Electron blur set by diffusion and capture at acid generators

A thermal electron in a resist wanders until an acid generator captures it. The acid therefore appears away from the place where the electron became thermal. This guide derives the distribution of that displacement and the loss of modulation it causes in a line grating. At each "Predict", cover the lines below and write down your answer before reading on.

1. PREMISES AND CONVENTIONS

The model resist is a phenolic polymer containing a sulfonium acid generator. It obeys five premises.

(a) S(r) is the number of electrons per volume that become thermal at position r during the exposure. Any spreading before thermalisation is already contained in S.

(b) Thermal electrons move independently by isotropic diffusion with constant diffusivity D. Drift in electric fields is left out.

(c) The generators have a uniform number density c, which is held constant during the exposure. An electron is captured with probability k c dt in each short time dt, where k is a rate coefficient with the dimension volume per time. No other loss acts.

(d) Each capture makes one acid, at the place of capture. The acid image is taken before any acid moves.

(e) The medium is unbounded. Section 6 shows when a film gives the same grating result.

Write κ = k c for the capture rate. The pitch p is one full period, line plus space. The modulation of a profile is (maximum − minimum)/(maximum + minimum).

Predict: which combination of D and κ is a length?

D has the dimension length²/time and κ has 1/time, so D/κ is a length squared. Define

L = √(D/κ) = √(D/(k c)).   (1)

Dimensions alone do not tell whether L is a mean distance, a root-mean-square distance or something else. The derivation will settle that.

2. FROM MOVING ELECTRONS TO A FINISHED ACID IMAGE

Let n(r,t) be the density of thermal electrons, and start with all of them born at t = 0, so that n(r,0) = S(r). Fick's law gives the flux −D∇n. The balance of electrons in a small volume, with inflow on one side and capture on the other, is

∂n/∂t = D∇²n − κn.   (2)

By premise (d) the acid density a(r,t) grows as

∂a/∂t = κn,  a(r,0) = 0.   (3)

The finished image is A(r) = a(r,∞) = κ ∫₀^∞ n dt.

Predict: must equation (2) be solved in time before A can be found?

It need not be. Integrate (2) over all times. The left side becomes n(r,∞) − n(r,0). Each electron survives to time t with probability exp(−κt), which tends to zero, so n(r,∞) = 0 and the left side is −S. On the right, ∫₀^∞ n dt = A/κ. Hence

−S = (D/κ)∇²A − A,

and with (1)

A − L²∇²A = S.   (4)

Time has dropped out, and D and κ enter through L alone.

The simultaneous start can now be relaxed. Equation (2) is linear and its coefficients do not depend on time. An electron born later has the same distribution of displacements as one born earlier, with its clock shifted. The final acid images of all births add, so (4) holds for births spread over the exposure, with S their total density.

3. ONE ELECTRON: THE SHAPE OF THE KERNEL

Let one electron be born at the origin, and call the resulting acid density K(r). K is the probability per volume that capture occurs at distance r. Away from the origin S = 0, so (4) becomes K = L²∇²K. For a function of r alone, ∇²K = (1/r) d²(rK)/dr².

Predict: which substitution turns this into an equation with constant coefficients?

Set u = rK. Then

d²u/dr² = u/L²,  u = B exp(−r/L) + C exp(r/L).

The term with C would make the total capture probability infinite, so C = 0 and

K(r) = B exp(−r/L)/r.

Predict: what condition fixes B?

The electron is captured eventually, because its survival probability exp(−κt) tends to zero. The total capture probability is therefore one:

1 = ∫₀^∞ 4πr² K dr = 4πB ∫₀^∞ r exp(−r/L) dr = 4πB L².

This gives B = 1/(4πL²), and the kernel is

K(r) = exp(−r/L)/(4πL² r).   (5)

Now check that (5) contains one birth at the origin. The time-integrated electron density is K/κ, so the net number of electrons crossing a sphere of radius r outward is

−4πr² D (1/κ) dK/dr = −4πr² L² dK/dr = (1 + r/L) exp(−r/L).   (6)

As r → 0 this tends to 1: one electron leaves an arbitrarily small sphere around the origin. The point source has the right strength.

Predict: what else does expression (6) measure?

An electron that makes a net crossing of the sphere is one that is captured outside it. Direct integration of (5) confirms this:

∫ᵣ^∞ 4πs² K(s) ds = ∫ᵣ^∞ (s/L²) exp(−s/L) ds = (1 + r/L) exp(−r/L).

4. WHAT THE LENGTH L MEANS

K(r) grows without bound as r → 0.

Predict: is zero therefore the most probable capture distance?

It is not. K is a probability per volume, and the shell between r and r + dr has volume 4πr² dr. The probability per distance is

P(r) = 4πr² K(r) = (r/L²) exp(−r/L).   (7)

P vanishes at r = 0. Its derivative is (1/L²)(1 − r/L) exp(−r/L), which changes from positive to negative at r = L. Thus L is the most probable capture distance.

The moments follow from ∫₀^∞ rʲ exp(−r/L) dr = j! Lʲ⁺¹ for whole j ≥ 0:

mean distance = (1/L²) · 2L³ = 2L,
mean square distance = (1/L²) · 6L⁴ = 6L².

The three Cartesian directions are equivalent, so the mean square displacement along one of them is 2L². A statement such as "the blur is L" is therefore incomplete until it says which measure is meant. Here L is the decay length in (5).

5. A SECOND ROUTE TO THE SAME KERNEL

The time-integrated equation gave K without following the electron. Now follow it.

Predict: what is the electron density at time t after one birth at the origin?

Diffusion without capture gives the Gaussian heat kernel (4πDt)^(−3/2) exp(−r²/(4Dt)). Capture multiplies it by the survival probability exp(−κt). Captures at distance r accumulate at rate κ times this density, so

K(r) = κ (4πD)^(−3/2) J,
J = ∫₀^∞ t^(−3/2) exp(−a/t − κt) dt,  a = r²/(4D).

To evaluate J, put v = t^(−1/2). Then t^(−3/2) = v³ and dt = −2v^(−3) dv, which gives

J = 2 ∫₀^∞ exp(−a v² − κ/v²) dv.

Complete the square with y = √a v − √κ/v:

a v² + κ/v² = y² + 2√(aκ),
J = 2 exp(−2√(aκ)) W,  W = ∫₀^∞ exp(−y²) dv.

Predict: how can W be turned into a Gaussian integral over y?

The obstacle is that dy = (√a + √κ/v²) dv. Replace v by √(κ/a)/v in W. This changes y into −y, leaves exp(−y²) unchanged, and gives

W = ∫₀^∞ √(κ/a) v^(−2) exp(−y²) dv.

Multiply the first form of W by √a, multiply the second by √a as well, and add:

2√a W = ∫₀^∞ (√a + √κ/v²) exp(−y²) dv = ∫₋∞^∞ exp(−y²) dy = √π.

The limits are right because y rises from −∞ to ∞ as v runs from 0 to ∞. Therefore W = √π/(2√a) and

J = √(π/a) exp(−2√(aκ)).

Insert a = r²/(4D). The exponent is −r√(κ/D) = −r/L. The prefactor is

κ (4πD)^(−3/2) · 2√(πD)/r = κ/(4πD r) = 1/(4πL² r).

This is (5) again. The kernel is a sum of Gaussians of different ages, weighted by the exponential distribution of capture times.

6. A GRATING: THE RACE BETWEEN SPREADING AND CAPTURE

Let the thermal electrons be born in a sinusoidal grating,

S(x) = S₀[1 + m cos(qx)],  q = 2π/p,  0 < m ≤ 1.   (8)

Its maximum is S₀(1 + m) and its minimum S₀(1 − m), so its modulation is m.

Predict: does diffusion with capture change the period, the average or the amplitude?

Try the electron density

n(x,t) = S₀[f(t) + m g(t) cos(qx)],  f(0) = g(0) = 1.

Since ∇²cos(qx) = −q² cos(qx), equation (2) separates into

df/dt = −κf,
dg/dt = −(κ + Dq²)g.

The solutions are f = exp(−κt) and g = exp(−(κ + Dq²)t). The average decays by capture. The cosine decays by capture and also by diffusion from crests into troughs.

Predict: what acid modulation does this leave?

Multiply n by κ and integrate over time:

κ ∫₀^∞ f dt = 1,
κ ∫₀^∞ g dt = κ/(κ + Dq²) = 1/(1 + q²L²).

The acid image is

A(x) = S₀[1 + m M cos(qx)],
M = 1/[1 + (2πL/p)²].   (9)

The period and the average are unchanged. The modulation falls from m to mM, so M is the fraction of the modulation that is kept. In the form κ/(κ + Dq²) it is the outcome of a race: capture at rate κ records the pattern while diffusion at rate Dq² erases it.

Equation (4) gives a direct check. Applying 1 − L²∇² to (9) multiplies the cosine by 1 + q²L², which cancels M and returns (8).

The same result holds in a film whose flat top and bottom surfaces neither absorb nor emit electrons, provided that S does not vary with depth. The density n found above does not vary with depth either, so its flux through both surfaces is zero, as those surfaces require.

7. THE SAME FACTOR FROM THE KERNEL

Equation (9) should also follow by adding the kernels of all electrons. For a grating, the displacement along x is what matters.

Predict: is the distribution of x-displacements also singular at zero?

Integrate K over the plane at fixed x. With ρ the distance from the x-axis, r² = x² + ρ², so at fixed x, ρ dρ = r dr. Then

K₁(x) = ∫₀^∞ 2πρ K dρ = (1/(2L²)) ∫ exp(−r/L) dr, with r from |x| to ∞,

K₁(x) = exp(−|x|/L)/(2L).   (10)

The singularity has disappeared. The value at x = 0 is 1/(2L), and the curve has a cusp there.

The acid image is A(x) = ∫₋∞^∞ K₁(s) S(x − s) ds. Expand

cos(q(x − s)) = cos(qx)cos(qs) + sin(qx)sin(qs).

K₁ is even in s, so the sine term integrates to zero. The cosine keeps the fraction

M = ∫₋∞^∞ K₁(s) cos(qs) ds = (1/L) ∫₀^∞ exp(−s/L) cos(qs) ds.

The last integral is the real part of ∫₀^∞ exp(−(1/L − iq)s) ds = 1/(1/L − iq), which is (1/L)/(1/L² + q²). Hence M = 1/(1 + q²L²), in agreement with (9).

8. TESTING YOUR INTUITION ABOUT THE RESULT

Predict: at what pitch is half of the modulation kept?

M = 1/2 requires 2πL/p = 1, so p = 2πL. For p much larger than L, M tends to 1. As p tends to zero, M tends to zero as p²/(4π²L²).

Predict: if the generator density is doubled at fixed D and k, is L halved?

It is not. L varies as c^(−1/2), so L falls by the factor √2. The quantity that enters M is

(2πL/p)² = 4π²D/(k c p²),   (11)

and this is halved. Within the premises, a higher generator density raises the modulation kept.

Predict: would a Gaussian blur with the same mean square displacement along x keep the same modulation?

That Gaussian has variance 2L², and its cosine transform is exp(−2L²q²/2) = exp(−q²L²). Put z = q²L² > 0. The exponential series gives exp(z) > 1 + z, so exp(−z) < 1/(1 + z). The Gaussian keeps less modulation than the capture kernel at every finite pitch. Matching the variance does not match the image.

Suppose instead that a measured M is to be turned into a length. Solving (9) for L gives

L = (p/(2π)) √(1/M − 1),  0 < M < 1.   (12)

The resulting L is the decay length of the kernel, provided that premises (a) to (e) hold and m is the modulation of thermal-electron births.

9. NUMERICAL ILLUSTRATION

Take a grating of pitch p = 32 nm in the model phenolic sulfonium resist. The material parameters are assumed values of the model: D = 10⁻³ cm²/s, k = 8 × 10⁻¹¹ cm³/s and c = 0.2 nm⁻³. The modulation of thermal-electron births is also assumed, m = 0.6.

Start with the race. The capture rate is

κ = k c = 1.60 × 10¹⁰ s⁻¹,

so the mean time to capture is 1/κ = 62.5 ps. Equation (1) gives

L = √(D/κ) = 2.50 nm.

By section 4, the mean distance between birth and capture is 2L = 5 nm, and the root-mean-square displacement along x is √2 L = 3.54 nm.

Predict: use L and p to estimate M before reading the next line.

The ratio in (9) is 2πL/p = 0.491, and its square is 0.241. Therefore

M = 1/(1 + 0.241) = 0.806.

The acid modulation is mM = 0.483. The ratio of acid density at a crest to that in a trough is (1 + mM)/(1 − mM) = 2.87, compared with (1 + m)/(1 − m) = 4 for the births of thermal electrons.

A Gaussian of equal variance would give the kept fraction exp(−(2πL/p)²) = 0.786, which is smaller than M, as section 8 requires.

How much does the shape of the blur matter at other pitches, if its variance along x stays the same? The plot shows the fraction of the modulation kept by the capture kernel and by the Gaussian against the pitch, with D, k and c fixed, so that L = 2.50 nm. At p = 2πL = 15.7 nm the capture kernel keeps half of the modulation and the Gaussian only 0.368 of it, whereas towards large pitch the two curves draw together.

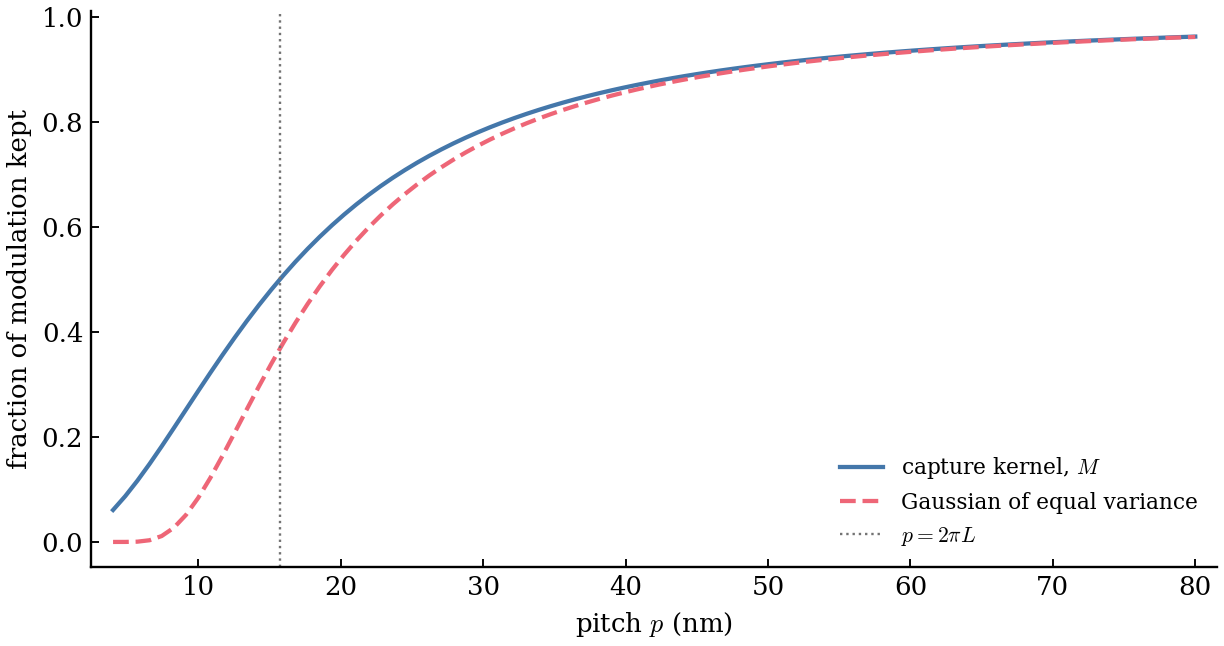

Finally, double c while keeping D, k and p fixed. Equation (11) halves the squared ratio to 0.120, and the kept fraction rises to 0.892. These numbers belong to the model with its assumed parameters: at this pitch, electron diffusion before capture reduces the modulation from 0.6 to 0.483, and with the generator density doubled, diffusion reduces it from 0.6 to 0.535.